Power-law diffusivity of an interstitial-substitutional acceptor

Student: Zinc is to be diffused into an AlGaAs laser cladding. You write its effective diffusivity as D_eff = 2 B D_i C_s^(m+1). Where does that power come from, and why is there a 2 in front?

Lecturer: The power comes from the exchange between two kinds of site, and the 2 survives after the built-in field has acted. First, the model. The cladding has uniform composition and temperature. Zinc sits either on a group-III site as a singly ionized acceptor A_s(−), with concentration C_s, or between sites as A_i(m+), with concentration C_i. Here m is 1 or 2, an assumed charge number. The substitutional atoms are taken as immobile, so the interstitials carry the flux. Their diffusivity D_i is constant.

Student: How are the two populations tied together?

Lecturer: By the kick-out reaction

A_i(m+) ⇌ A_s(−) + I(0) + (m+1) h(+)

where I(0) is a neutral group-III self-interstitial and h(+) a hole. The charge balances, because m = −1 + (m+1). If the reaction is locally at equilibrium and all species are dilute, mass action gives

C_s C_I p^(m+1) / C_i = K.

Native defects at equilibrium means that C_I, the concentration of the neutral self-interstitial, has one fixed value throughout the layer. With B = C_I/K,

C_i = B C_s p^(m+1).

Student: You chose a neutral self-interstitial. Suppose it carries charge k+. Doesn't the power of p change?

Lecturer: Write the reaction with I(k+) and (m+1−k) holes. Mass action then makes C_i proportional to C_s C_I(k+) p^(m+1−k). But I(k+) is in equilibrium with I(0) and k holes, so C_I(k+) is proportional to C_I(0) p^k. The product again contains p^(m+1).

Student: And p is equal to C_s?

Lecturer: Local neutrality reads p + m C_i = C_s + n, if charged native defects contribute little. We take the electron concentration n and the term m C_i to be small compared with C_s. To leading order p = C_s, and therefore

C_i = B C_s^(m+2).

First derivation: diffusion plus drift

Student: Then Fick's law finishes the job. Differentiate C_i and you get a prefactor m+2. Why do you have 2?

Lecturer: Because a charged interstitial also drifts in the built-in field E. Let x point into the layer, let q be the positive elementary charge, and count E positive along x. The interstitial flux is

J = −D_i ∂C_i/∂x + (m q D_i / kT) C_i E.

The second term uses the Einstein relation for an ion of charge mq.

Student: Where do you get E? Nobody applied a voltage.

Lecturer: From the holes. They are taken to be in equilibrium across the layer and nondegenerate, so their own diffusion and drift cancel:

−D_p ∂p/∂x + (q D_p / kT) p E = 0.

Here D_p is the hole diffusivity, and it drops out:

E = (kT/q) (1/p) ∂p/∂x = (kT/q) (1/C_s) ∂C_s/∂x.

Student: So which way does it push the zinc?

Lecturer: E points toward higher C_s. A positive interstitial is pushed back toward the heavily doped side, against its diffusion. Now insert everything. From C_i = B C_s^(m+2),

∂C_i/∂x = (m+2) B C_s^(m+1) ∂C_s/∂x.

The drift term becomes

m D_i C_i (1/C_s) ∂C_s/∂x = m D_i B C_s^(m+1) ∂C_s/∂x.

Adding the two gives

J = −[(m+2) − m] B D_i C_s^(m+1) ∂C_s/∂x
  = −2 B D_i C_s^(m+1) ∂C_s/∂x.

Student: That is a flux of interstitials. You are quoting a diffusivity for the substitutional profile.

Lecturer: Conservation of zinc connects them:

∂(C_s + C_i)/∂t = −∂J/∂x.

Since ∂C_i/∂t = (m+2) B C_s^(m+1) ∂C_s/∂t, this is

[1 + (m+2) C_i/C_s] ∂C_s/∂t = ∂/∂x (2 B D_i C_s^(m+1) ∂C_s/∂x).

When (m+2) C_i/C_s is much smaller than 1, the bracket is 1 to leading order. What remains is a diffusion equation for C_s with

D_eff = 2 B D_i C_s^(m+1).

For m = 1 the diffusivity goes as the square of C_s, and for m = 2 as the cube.

Student: Can I see the cancellation in numbers?

Lecturer: Take a model layer at 900 K with C_s = 10¹⁸ cm⁻³, falling exponentially into the layer with a decay length of 100 nm. Assume m = 1, D_i = 10⁻⁷ cm²/s and an interstitial ratio C_i/C_s = 10⁻⁵ at this concentration. The field has magnitude 7.76 kV/cm and points back toward the doped side. Diffusion contributes 3.00 × 10¹¹ cm⁻² s⁻¹ to the flux, drift contributes −1.00 × 10¹¹ cm⁻² s⁻¹, and the sum is 2.00 × 10¹¹ cm⁻² s⁻¹. The three stand in the ratio 3 : −1 : 2.

Second derivation: counting hops

Student: I am not convinced yet. You put in a drift mobility by hand, and the whole cancellation hangs on it. Can you get the 2 without a mobility and without Fick's law?

Lecturer: Yes, by counting jumps. Divide the crystal into planes a distance a apart. Look at neighbouring planes 1 and 2, with plane 2 deeper. Plane 1 holds a C_i1 interstitials per unit area, and plane 2 holds a C_i2. Without a field, each interstitial jumps to a given neighbouring plane at the rate ν.

Student: And with a field?

Lecturer: Let φ be the electrostatic potential and Δu = q(φ2 − φ1)/kT. Moving an interstitial from plane 1 to plane 2 raises its energy by m kT Δu. Let the top of the barrier lie at a fraction θ of the way, so it is raised by m θ kT Δu relative to plane 1. The jump rates are then

forward:  ν exp(−m θ Δu)
backward: ν exp[m (1−θ) Δu].

Their ratio is exp(−m Δu), as detailed balance requires.

Student: Why not put the barrier halfway?

Lecturer: Because we don't need to. Keep θ free and watch it disappear. The holes are in equilibrium and nondegenerate, so they follow a Boltzmann distribution in the same potential:

p2/p1 = exp(−Δu).

Call this ratio r. The net flux from plane 1 to plane 2 is

J = a ν [C_i1 r^(mθ) − C_i2 r^(−m(1−θ))].

Take out r^(mθ) p1^m, using r^(−m) = p1^m/p2^m:

J = a ν r^(mθ) p1^m [C_i1/p1^m − C_i2/p2^m].

Student: So what drives the flux is C_i/p^m, not C_i itself?

Lecturer: That is the key step. The exchange reaction gives

C_i/p^m = B C_s p^(m+1)/p^m = B C_s p = B C_s²,

where the last step uses p = C_s. The charge m has left the bracket:

J = a ν B r^(mθ) C_s1^m (C_s1² − C_s2²).

Student: There is still an m outside, and a θ.

Lecturer: Let the spacing become small compared with the distance over which C_s changes. Then C_s2 = C_s1 + a ∂C_s/∂x to first order in a, so

C_s1² − C_s2² → −2 a C_s ∂C_s/∂x.

This difference is already of first order in a, so the factor r^(mθ) enters at its limit, which is 1. That removes θ. The other factor, C_s1^m, stays and supplies the rest of the power:

J = −2 B (a² ν) C_s^(m+1) ∂C_s/∂x.

Student: And a² ν is D_i?

Lecturer: Set the potential constant. The hop count becomes J = a ν (C_i1 − C_i2), which tends to −a² ν ∂C_i/∂x. So D_i = a² ν, and

J = −2 B D_i C_s^(m+1) ∂C_s/∂x.

To finish, count the zinc atoms in one plane. Their number per unit area, a(C_s + C_i), changes by the flux entering minus the flux leaving. With C_i and its change small compared with C_s and its change, division by a gives, as a becomes small,

∂C_s/∂t = ∂/∂x (2 B D_i C_s^(m+1) ∂C_s/∂x).

The coefficient is D_eff = 2 B D_i C_s^(m+1) again.

Student: Did you smuggle the mobility in through the jump rates?

Lecturer: The rates contain energies and detailed balance, and the mobility follows from them. Put equal concentrations C_i on both planes. For small Δu the hop count gives J = −a ν m C_i Δu. Since Δu = −a q E/kT, this is J = (m q a² ν/kT) C_i E, which is the Einstein relation assumed in the first route.

Student: Then tell me in words where the 2 comes from.

Lecturer: From C_s p. One power of C_s is the acceptor concentration, the other is the hole concentration that matches it. Differentiating the square gives 2 for either charge.

Student: If I double C_s, what should the model give?

Lecturer: A factor 2^(m+1). Keep the assumed D_i, and for each m choose B so that the assumed interstitial ratio holds at 10¹⁸ cm⁻³. Both cases then start from D_eff = 2.00 × 10⁻¹² cm²/s. At 2.00 × 10¹⁸ cm⁻³ the result is 8.00 × 10⁻¹² cm²/s for m = 1 and 1.60 × 10⁻¹¹ cm²/s for m = 2. At that higher concentration the storage term (m+2) C_i/C_s is 3.20 × 10⁻⁴ for m = 2, so replacing the bracket by 1 is consistent with the model's numbers.

D_eff is plotted here against C_s on logarithmic axes for both charges, with D_i = 10⁻⁷ cm²/s and each B fixed by C_i/C_s = 10⁻⁵ at 10¹⁸ cm⁻³. The two straight lines cross at that concentration, and their slopes are the powers m+1. The line for m = 2 is the steeper one, so it lies below the other at lower C_s and above it at higher C_s.

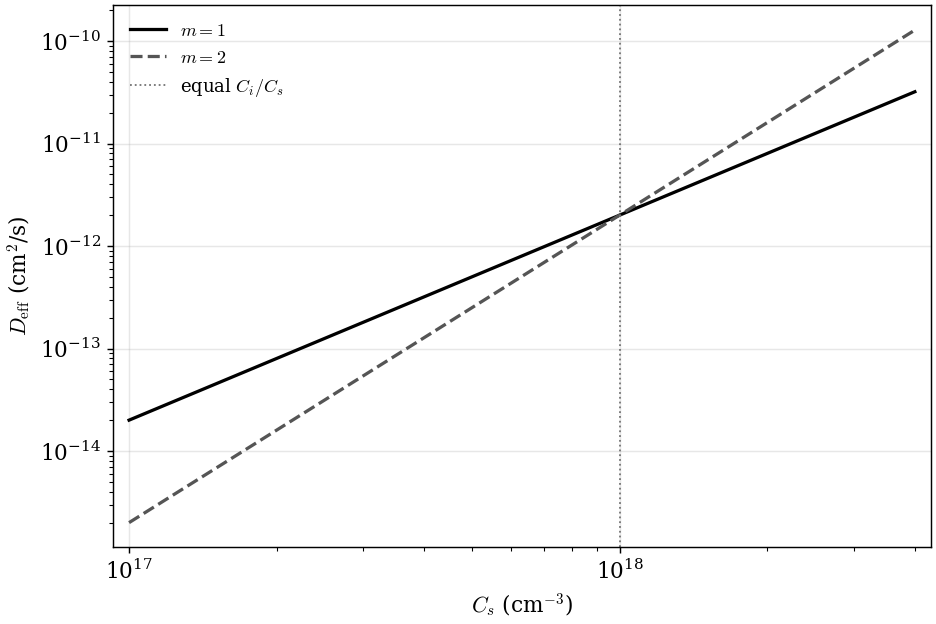

What each route assumes

Student: Which premises do the two derivations share?

Lecturer: These:

– The exchange reaction is at local equilibrium, the species are dilute, and the neutral native defects have their uniform equilibrium concentration.
– The acceptors are fully ionized, and local neutrality reduces to p = C_s. This requires few electrons, few interstitials and few charged native defects compared with C_s.
– The holes are nondegenerate and in equilibrium across the layer.
– Interstitials of one charge state m+ carry the flux, while most of the zinc is substitutional, with (m+2) C_i/C_s much smaller than 1.
– Composition and temperature are uniform, so B and D_i do not vary with position.

Student: And what belongs to the first route alone?

Lecturer: A continuum flux made of a Fick term and a drift term, with the Einstein relation as an input. It needs no picture of the individual jump.

Student: And to the second?

Lecturer: Independent jumps between neighbouring planes, a field-free rate ν that is the same everywhere, a barrier shifted linearly by the potential, and detailed balance. It also needs a plane spacing small compared with the length over which C_s changes. Fick's law and the Einstein relation come out as results, and the barrier position θ drops out in the limit.